# Thermal noise of a hard-driven switching pair

## The problem

**Lecturer:** A single-balanced CMOS mixer has two identical NMOS transistors, M1 and M2, of channel length $L$ = 180 nm. Their sources are joined and fed by a tail current $I$ = 1 mA. The local oscillator (LO) applies the differential gate voltage

$$v(t)=V_{G1}-V_{G2}=A\sin\omega t$$

with peak $A$ = 0.5 V. The output is the difference $I_1-I_2$ of the drain currents, and the temperature is $T$ = 300 K.

The remaining data are assumed parameters, so the numerical results belong to this model of the mixer:

- product of mobility and gate capacitance per area, $\mu C_{ox}$ = 300 µA/V²;
- channel width $W$ = 60 µm, with 15 µm and 240 µm for comparison;
- channel noise coefficient $\gamma$ = 1;
- a load resistor $R_L$ = 500 Ω from each drain to the supply.

We work from four premises.

1. Each transistor is either off or in saturation. With a constant threshold $V_T$ and $x_j=V_{GSj}-V_T$, where $j=1,2$, its current is $I_j=\tfrac12\beta x_j^2$ for $x_j>0$ and zero otherwise. Here $\beta=\mu C_{ox}W/L$, and the transconductance is $g_j=dI_j/dx_j$.
2. The circuit has no capacitances, so the currents follow the LO without delay.
3. The tail is an ideal, noiseless current source with no radio-frequency signal on it. The LO is a noiseless voltage source.
4. The noise of each transistor is a white current $n_j$ from drain to source, of density $4kT\gamma g_j(t)$, where $k$ is Boltzmann's constant and $\gamma$ is constant. The two noise currents are independent, and we treat them to first order.

The tasks are these.

- **(a)** Find the voltage needed to switch the pair and the fraction of the LO period in which both transistors conduct.
- **(b)** Find the noise that the pair puts into $I_1-I_2$ at a given LO phase.
- **(c)** Find the output noise spectrum when $A$ greatly exceeds the overdrive, and evaluate it.
- **(d)** Find the correction for finite overdrive at the three widths.
- **(e)** Compare the pair's noise with that of the loads in an output band of width $B$ = 1 MHz.

**Student:** Is 0.5 V the peak at each gate, or the peak between the gates?

**Lecturer:** Between the gates. They move by $\pm\tfrac12A\sin\omega t$ about a common fixed bias. Italic $A$ is that amplitude, and upright A is the ampere. All noise densities are one-sided: their integral over positive frequencies is the mean square.

## (a) How the pair steers the current

**Student:** If the pair is driven hard, why can't I replace it with an ideal switch from the start?

**Lecturer:** Because we need to know what happens while the current changes sides, and an ideal switch gives that interval no duration. While both transistors conduct, the LO fixes the difference of the $x_j$ and the tail fixes the sum of their squares:

$$x_1-x_2=v,\qquad \tfrac12\beta\,(x_1^2+x_2^2)=I.$$

At $v=0$ each transistor carries $I/2$, and the common value of $x_j$ is what we call the overdrive, $V_{ov}$. M2 turns off when $x_2=0$, which happens at $v=V_x$. The two voltages are

$$V_{ov}=\sqrt{\frac{I}{\beta}},\qquad V_x=\sqrt{\frac{2I}{\beta}}=\sqrt2\,V_{ov}.$$

Put $u=v/V_x$. Then $(x_1+x_2)^2=2(x_1^2+x_2^2)-v^2=V_x^2(2-u^2)$, so

$$x_{1,2}=\frac{V_x}{2}\left(\sqrt{2-u^2}\pm u\right).$$

The difference of the currents is $\tfrac12\beta(x_1-x_2)(x_1+x_2)$, or

$$I_1-I_2=I\,u\sqrt{2-u^2},\qquad |u|\le1. \tag{1}$$

For $u>1$ it stays at $I$, and for $u<-1$ at $-I$. Its slope is the transconductance of the pair,

$$G(v)=\frac{d(I_1-I_2)}{dv}=\frac{I}{V_x}\,h(u),\qquad h(u)=\frac{2(1-u^2)}{\sqrt{2-u^2}}, \tag{2}$$

for $|u|\le1$, and $G=0$ outside. The peak value is $G(0)=I/V_{ov}$.

**Student:** The noise is given in terms of $g_1$ and $g_2$. What does $G$ have to do with them?

**Lecturer:** Change $v$ by $dv$. The tail requires $dI_2=-dI_1$, so $dv=dx_1-dx_2=dI_1(1/g_1+1/g_2)$. The output changes by $2\,dI_1$, which gives

$$G=\frac{2g_1g_2}{g_1+g_2}. \tag{3}$$

Now put in the data for $W$ = 60 µm.

**Student:** I get

$\beta$ = (300 µA/V²) × (60 µm)/(0.180 µm) = 100 mA/V²,

$V_{ov}$ = √[(1 mA)/(100 mA/V²)] = 0.100 V.

So $V_x$ = 0.141 V and $G(0)$ = 10 mA/V.

**Lecturer:** Define $r=V_x/A$, which is 0.283 here. Both transistors conduct while $|\sin\omega t|<r$. That is a phase interval of $2\arcsin r$ around each of the two zero crossings in a period, so the fraction of the time is

$$D=\frac{2}{\pi}\arcsin r,$$

and $D$ = 18.3 %.

## (b) The noise at one LO phase

**Student:** For the rest of the period one transistor carries the whole tail current. Its transconductance is then at its largest, and so is its channel noise. Shouldn't that be the noisiest part of the cycle?

**Lecturer:** Follow the noise to the output. The gate voltages are fixed by the LO, but the common source node is free to move. If it moves by $v_s$, the drain currents change by

$$\delta I_1=n_1-g_1v_s,\qquad \delta I_2=n_2-g_2v_s.$$

The tail requires $\delta I_1+\delta I_2=0$, so $v_s=(n_1+n_2)/(g_1+g_2)$. Substituting back, the output noise current is

$$i_o=\delta I_1-\delta I_2=\frac{2\,(g_2n_1-g_1n_2)}{g_1+g_2}. \tag{4}$$

Now turn M2 off.

**Student:** Then $g_2=0$ and $n_2=0$, so $i_o=0$. But M1 is still noisy. Where has $n_1$ gone?

**Lecturer:** Into the source voltage. The node moves by $v_s=n_1/g_1$, and the resulting change of channel current, $-g_1v_s$, cancels $n_1$. A transistor in series with an ideal current source carries the current of that source. Noise can reach the output when there is a second path, that is, when both transistors conduct.

To find how much, write $n_j=\sqrt{4kT\gamma g_j(t)}\;w_j(t)$. The $w_j$ are independent, stationary white noises of unit one-sided density, so that $\langle w_j(t)w_j(t')\rangle=\tfrac12\delta(t-t')$, with angle brackets for the ensemble average. Equation (4) becomes $i_o=m_1w_1+m_2w_2$, where

$$m_1=\frac{2g_2\sqrt{4kT\gamma g_1}}{g_1+g_2},\qquad m_2=-\frac{2g_1\sqrt{4kT\gamma g_2}}{g_1+g_2}.$$

Independent sources add in power. The output density at a given LO phase is therefore

$$S(t)=m_1^2+m_2^2=16kT\gamma\,\frac{g_2^2g_1+g_1^2g_2}{(g_1+g_2)^2}=16kT\gamma\,\frac{g_1g_2}{g_1+g_2}.$$

By (3), this is

$$S(t)=8kT\gamma\,G\big(v(t)\big). \tag{5}$$

**Student:** At the zero crossing $g_1=g_2=G(0)$, and (4) reduces to $n_1-n_2$. That is two independent sources of $4kT\gamma G(0)$ each, which agrees with (5). With $kT$ = 4.14 × 10⁻²¹ J, the peak is

$S_{\rm peak}$ = 8 × (4.14 × 10⁻²¹ J) × 1 × (0.0100 A/V) = 3.31 × 10⁻²² A²/Hz.

**Lecturer:** And the units follow from J/V = C = A s, so that J·A/V = A² s = A²/Hz.

## (c) The output spectrum

**Student:** I object to calling $S(t)$ a spectrum. The noise comes in two bursts per period. What does a density that depends on time say about the power in a fixed output band?

**Lecturer:** Its meaning is the correlation function

$$\langle i_o(t)\,i_o(t')\rangle=\tfrac12S(t)\,\delta(t-t').$$

The spectrum is defined by the Fourier transform of a long record, of duration $\tau$:

$$\bar S(f)=\lim_{\tau\to\infty}\frac{2}{\tau}\left\langle\left|\int_0^\tau i_o(t)\,e^{-2\pi\mathrm{i}ft}\,dt\right|^2\right\rangle .$$

Write the squared modulus as a double integral over $t$ and $t'$. The delta function sets $t'=t$, the two exponentials cancel, and what remains is

$$\bar S=\lim_{\tau\to\infty}\frac1\tau\int_0^\tau S(t)\,dt=8kT\gamma\,\bar G. \tag{6}$$

A bar denotes the average over an LO period. The frequency $f$ has dropped out, so the output spectrum is white.

**Student:** Suppose my output band lies far below the LO frequency. A filter for that band can't follow the bursts. Why shouldn't I average $m_1$ and $m_2$ first and square afterwards?

**Lecturer:** Because the pair mixes its own noise. Expand $m_j(t)=\sum_n c_{jn}e^{\mathrm{i}n\omega t}$. Harmonic $n$ moves the noise of $w_j$ from the frequency $f-n\omega/2\pi$ to $f$, with the power weight $|c_{jn}|^2$. White noise is equally strong at all those frequencies, so the total weight is $\sum_n|c_{jn}|^2$. By Parseval's theorem that is $\overline{m_j^2}$, and we are back at (6).

Averaging first keeps the term $n=0$ and discards the others. Since $m_j$ vanishes outside a fraction $D$ of the period, the Cauchy–Schwarz inequality gives $|c_{j0}|^2\le D\,\overline{m_j^2}$. You would find at most 18.3 % of the noise.

**Student:** Then I need the average of (2) with a sine inside it, under a square root.

**Lecturer:** Change the variable from phase to voltage. In the half period from $\theta=\omega t=-\pi/2$ to $\pi/2$, the voltage $v=A\sin\theta$ sweeps its range once, and the other half period repeats the same values. With $d\theta=dv/\sqrt{A^2-v^2}$ and $A>V_x$,

$$\bar G=\frac1\pi\int_{-\pi/2}^{\pi/2}G(A\sin\theta)\,d\theta=\frac1\pi\int_{-V_x}^{V_x}\frac{G(v)\,dv}{\sqrt{A^2-v^2}}. \tag{7}$$

Now $G$ is the derivative of $I_1-I_2$, which runs from $-I$ to $I$. The area under it is therefore

$$\int_{-V_x}^{V_x}G(v)\,dv=2I. \tag{8}$$

In (7), $G$ is nowhere negative, and the square root lies between $A\sqrt{1-r^2}$ and $A$. So $\bar G$ lies between $2I/(\pi A)$ and that value divided by $\sqrt{1-r^2}$. With (6),

$$\boxed{\;\bar S=S_0\,\Phi,\qquad S_0=\frac{16\,kT\gamma I}{\pi A},\qquad 1\le\Phi\le\frac{1}{\sqrt{1-r^2}}\;} \tag{9}$$

where $\Phi$ is the ratio of $\bar G$ to $2I/(\pi A)$. When $A$ greatly exceeds the overdrive, $r=\sqrt2\,V_{ov}/A$ tends to zero, the two bounds meet, and $\bar S$ tends to $S_0$.

**Student:** In that limit the mean transconductance is

$2I/(\pi A)$ = 2 × (1 mA)/(π × 0.5 V) = 1.27 mA/V,

and the density is

$S_0$ = 16 × (4.14 × 10⁻²¹ J) × 1 × (0.00100 A)/(π × 0.5 V) = 4.22 × 10⁻²³ A²/Hz.

Its square root is 6.50 pA/√Hz. But the LO frequency is missing. A faster LO gets through the crossing sooner, so why isn't it quieter?

**Lecturer:** Each burst lasts $(2/\omega)\arcsin r$, and there are $\omega/\pi$ bursts per unit time. Their product is $D$, which contains no $\omega$. Under premise 2 the shape of a burst as a function of LO phase is also independent of $\omega$.

**Student:** And does the factor 16 survive if I measure the amplitude at one gate, or the noise at one drain?

**Lecturer:** It changes in both cases. In terms of the peak at one gate, $A_g=A/2$, the same density reads $S_0=8kT\gamma I/(\pi A_g)$. At one drain the noise is $\delta I_1=i_o/2$, so its density is $\bar S/4$.

**Student:** Two drains with a quarter each would add up to a half.

**Lecturer:** They would if they were independent. Here $\delta I_2=-\delta I_1$, so in the difference the amplitudes add, and the density is four times that of one drain.

## (d) What the width does

**Student:** I still distrust a result with no $W$ in it. If I make the transistors four times as wide, $G(0)$ doubles, and by (5) the peak noise doubles too.

**Lecturer:** It does, and $V_x$ is halved. The curve $G(v)$ becomes twice as high and half as wide, and its area (8) stays at $2I$. When the LO passes through the switching range at nearly constant speed, the time average measures that area. The width enters through $\Phi$, because a sine slows down as it leaves its zero crossing.

The trade of height for width in $G(v)$ carries over, by (5), to the noise bursts $S(t)$, plotted here over half an LO period around a zero crossing for the three widths, with $I$ = 1 mA, $A$ = 0.5 V, $T$ = 300 K and $\gamma$ = 1. Each fourfold increase of $W$ doubles the peak and roughly halves the duration, and outside the burst the pair puts no noise into the output. The areas are nearly equal, so all three curves average to a value close to the horizontal line, $S_0$ = 4.22 × 10⁻²³ A²/Hz.

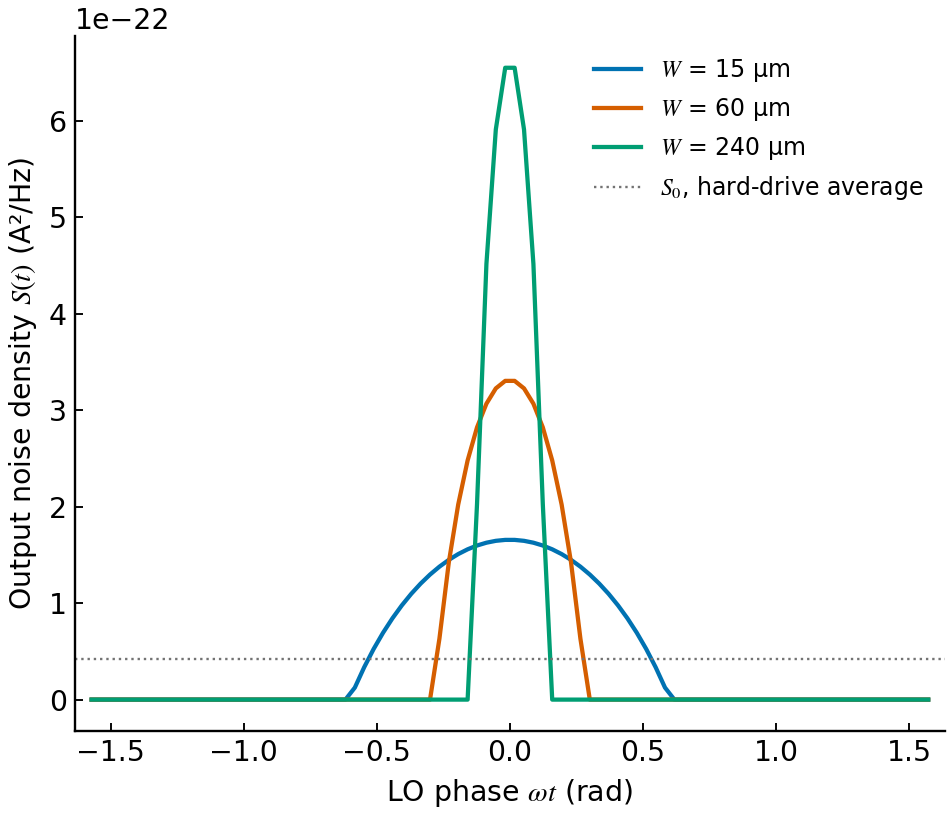

**Student:** Our $r$ is 0.283, which isn't zero. How far are we from the limit?

**Lecturer:** The bound in (9) already places $\Phi$ between 1 and 1.0426. For its value, insert (2) into (7) and use the fact that $h$ is even:

$$\Phi(r)=\int_0^1\frac{h(u)\,du}{\sqrt{1-r^2u^2}}. \tag{10}$$

Expand the denominator, $(1-r^2u^2)^{-1/2}=1+\tfrac12r^2u^2+O(r^4)$. Since $h$ is the derivative of $u\sqrt{2-u^2}$, the first term integrates to 1. For the second, integrate by parts and substitute $u=\sqrt2\sin\varphi$:

$$\int_0^1u^2h\,du=1-2\int_0^1u^2\sqrt{2-u^2}\,du=1-2\int_0^{\pi/4}\sin^2 2\varphi\,d\varphi=1-\frac\pi4 .$$

With $r^2=2V_{ov}^2/A^2$, this gives

$$\Phi=1+\left(1-\frac\pi4\right)\left(\frac{V_{ov}}{A}\right)^2+O(r^4). \tag{11}$$

The table gives the results for the three widths, with (10) integrated numerically. All three have $r<1$, as (7) requires.

| Quantity | $W$ = 15 µm | $W$ = 60 µm | $W$ = 240 µm |
|---|---|---|---|
| $V_{ov}$ (mV) | 200 | 100 | 50 |
| $r$ | 0.566 | 0.283 | 0.141 |
| $D$ (%) | 38.3 | 18.3 | 9.03 |
| $S_{\rm peak}$ (A²/Hz) | 1.66 × 10⁻²² | 3.31 × 10⁻²² | 6.63 × 10⁻²² |
| $\Phi$ from (10) | 1.0387 | 1.0088 | 1.0022 |
| $\Phi$ from two terms of (11) | 1.0343 | 1.0086 | 1.0021 |
| $\bar S$ (A²/Hz) | 4.38 × 10⁻²³ | 4.26 × 10⁻²³ | 4.23 × 10⁻²³ |

**Student:** So across a factor of 16 in width the peak rises by a factor of 4, while the average changes by 3.5 %. And the average goes down.

**Lecturer:** It goes down because the integrand of (10) grows with $r$, and $r$ is proportional to $W^{-1/2}$. For our width of 60 µm the answer is

$\bar S$ = (4.22 × 10⁻²³ A²/Hz) × 1.0088 = 4.26 × 10⁻²³ A²/Hz,

or 6.52 pA/√Hz. That density exceeds $S_0$ by less than one percent.

**Student:** All this used the square law, which we merely assumed. If the current follows some other law, do I lose the whole result?

**Lecturer:** You lose (1), (2) and what was computed from them, including (10) and (11). Equations (3) to (6) used the local slopes $g_j$, the ideal tail and the noise density $4kT\gamma g_j$. Equations (7) and (8) used a pair that is fully switched beyond some voltage $V_x<A$. So (9) holds for any smooth current law that vanishes below threshold and has a positive slope above it, provided the other premises are kept and $V_x$ is the switching voltage of that law.

## (e) Comparison with the loads

**Student:** How does this compare with the noise that the load resistors make anyway?

**Lecturer:** The differential output voltage is $V_{D1}-V_{D2}=-R_L(I_1-I_2)$, so the pair contributes the voltage density $R_L^2\bar S$. By the Johnson–Nyquist theorem, each resistor at temperature $T$ adds an independent voltage noise of density $4kTR_L$. Under premise 1 the drain currents do not depend on the drain voltages, so this noise appears at the output unchanged. The total is

$$S_v=R_L^2\bar S+8kTR_L .$$

**Student:** The two terms are

pair: (500 Ω)² × (4.26 × 10⁻²³ A²/Hz) = 1.06 × 10⁻¹⁷ V²/Hz,

loads: 8 × (4.14 × 10⁻²¹ J) × (500 Ω) = 1.66 × 10⁻¹⁷ V²/Hz.

Both are white, so I multiply each by $B$ = 1 MHz and take the square root. The pair gives 3.26 µV rms and the loads give 4.07 µV rms. Added in power, they make 5.22 µV rms.

**Lecturer:** By (9), the ratio of the two powers is

$$\frac{R_L^2\bar S}{8kTR_L}=\frac{2\gamma}{\pi}\,\frac{IR_L}{A}\,\Phi .$$

It compares the voltage drop across a load carrying the whole tail current, $IR_L$ = 0.500 V, with the LO peak. Here the ratio is 0.642, so the pair adds less noise than the loads do.

**Student:** Suppose I want to reduce the pair's noise without changing the tail current. How much can I gain from width, and how much from drive?

**Lecturer:** Since $\Phi\ge1$, no increase of width takes the density below $S_0$, so widening our transistors can remove at most 0.87 % of it. Doubling the LO peak to 1 V halves both $S_0$ and $r$. The density then falls from 4.26 × 10⁻²³ A²/Hz to 2.11 × 10⁻²³ A²/Hz, a reduction of 50.3 %.